# Weak coupling and the thermal width of the Si–H stretch

A low-frequency surface mode with mean thermal occupation $n>0$ shifts the angular frequency of the Si–H stretch by $\delta\neq0$ per quantum. Its mean occupation relaxes to $n$ at the rate $\eta$. For $(2n+1)|\delta|\ll\eta$ the coupling adds the full width at half maximum, in angular frequency,

$$\Gamma_0=\frac{2\delta^2 n(n+1)}{\eta}.$$

The assumption examined here is $(2n+1)|\delta|\ll\eta$.

## The line without the assumption

Let the mode be harmonic and change by single quanta, with rates that do not depend on the state of the stretch. Let $P_m$ be the part of the stretch coherence that belongs to $m$ quanta, with the unshifted oscillation removed:

$$\dot P_m=\eta(n+1)[(m+1)P_{m+1}-mP_m]+\eta n[mP_{m-1}-(m+1)P_m]-i\delta mP_m.$$

The thermal start is geometric in $m$, and $P_m=A(t)\,x(t)^m$ stays so. With $g=\delta/\eta$ and $a=2n+1$, comparing powers of $m$ gives

$$\dot x=\eta[(n+1)x^2-(a+ig)x+n],\qquad \dot A/A=\eta[(n+1)x-n].$$

The fixed points are

$$x_\pm=\frac{a+ig\pm S}{2(n+1)},\qquad S=\sqrt{1+2iag-g^2},\quad \mathrm{Re}\,S>0.$$

Since $(x-x_-)/(x-x_+)$ varies as $e^{-\eta St}$, and the thermal start $x=n/(n+1)$ is not a fixed point, $x$ tends to $x_-$. The term $-i\delta m$ changes only phases along each jump history, so $|P_m|$ cannot exceed its thermal value. Hence $|x|\le n/(n+1)$, and the signal $\sum_m P_m=A/(1-x)$ decays at long times as $e^{-\lambda t}$ with

$$\lambda=\eta[n-(n+1)x_-]=\frac{\eta}{2}(S-1-ig).$$

Define the added width $\Gamma$ as that of the Lorentzian belonging to this exponential:

$$\Gamma=2\,\mathrm{Re}\,\lambda=\eta(\mathrm{Re}\,S-1).$$

## Where the assumption enters

It enters when $S$ is expanded in $g$ and cut after $g^2$. Keeping the next real term gives

$$\mathrm{Re}\,S-1=\frac{a^2-1}{2}g^2-\frac{(a^2-1)(5a^2-1)}{8}g^4+O(g^6).$$

With $a^2-1=4n(n+1)$,

$$\boxed{\Gamma=\Gamma_0\left\{1-\left(\frac{\delta}{\eta}\right)^2[1+5n(n+1)]+O(g^4)\right\}}$$

The first term is the weak-coupling result. The first correction narrows the line, and its relative size grows with $n$.

## Size at 130 K

Take a model Si–H oscillator on flat Si(111), with an assumed mode wavenumber of 200 cm⁻¹, an assumed $|\delta|/(2\pi c)$ of 3 cm⁻¹ and an assumed $\eta/(2\pi c)$ of 12 cm⁻¹. The Bose–Einstein occupation at 130 K is $n=$ 0.123.

| Quantity, widths divided by $2\pi c$ | Value |
|---|---|
| Weak-coupling width $\Gamma_0$ | 0.207 cm⁻¹ |
| First correction | −0.0218 cm⁻¹ |
| Width with first correction | 0.185 cm⁻¹ |
| Width from the full root $S$ | 0.187 cm⁻¹ |

The first correction lowers the model's added width by 10.6 %. The full root lowers it by 9.30 %.

The plot below shows the three added widths against temperature, with the mode wavenumber, $|\delta|/(2\pi c)$ and $\eta/(2\pi c)$ held at 200 cm⁻¹, 3 cm⁻¹ and 12 cm⁻¹. The weak-coupling width rises increasingly far above the full root as the mode is thermally populated. The first correction follows the full root closely at low temperature, but falls well below it at the upper end of the range.

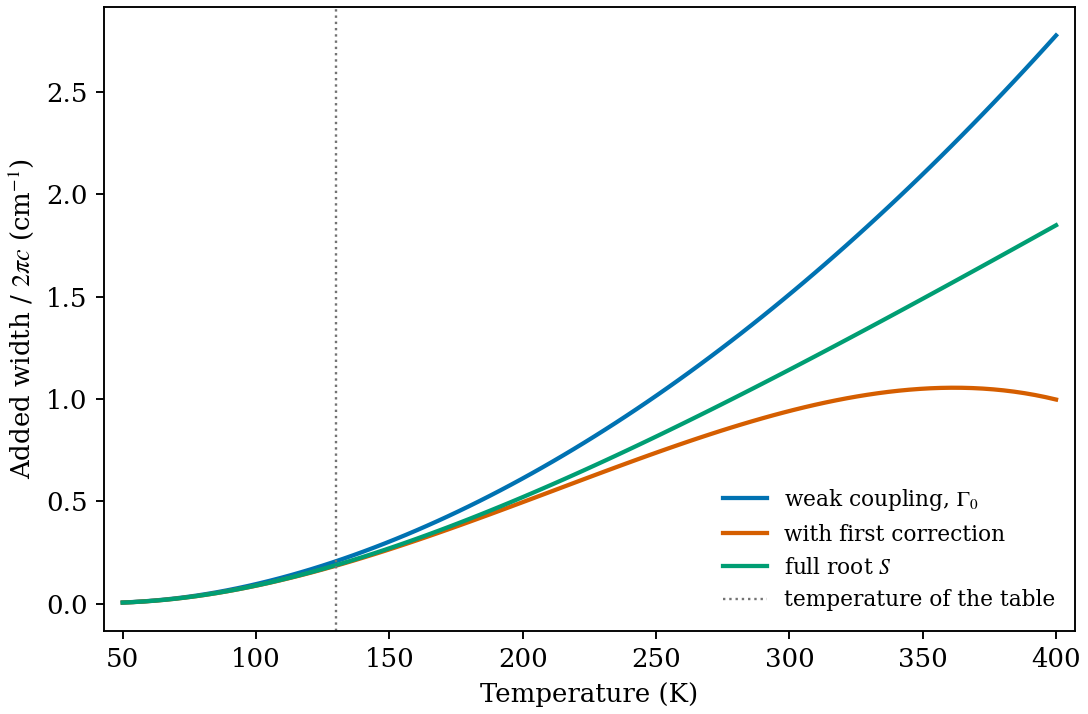

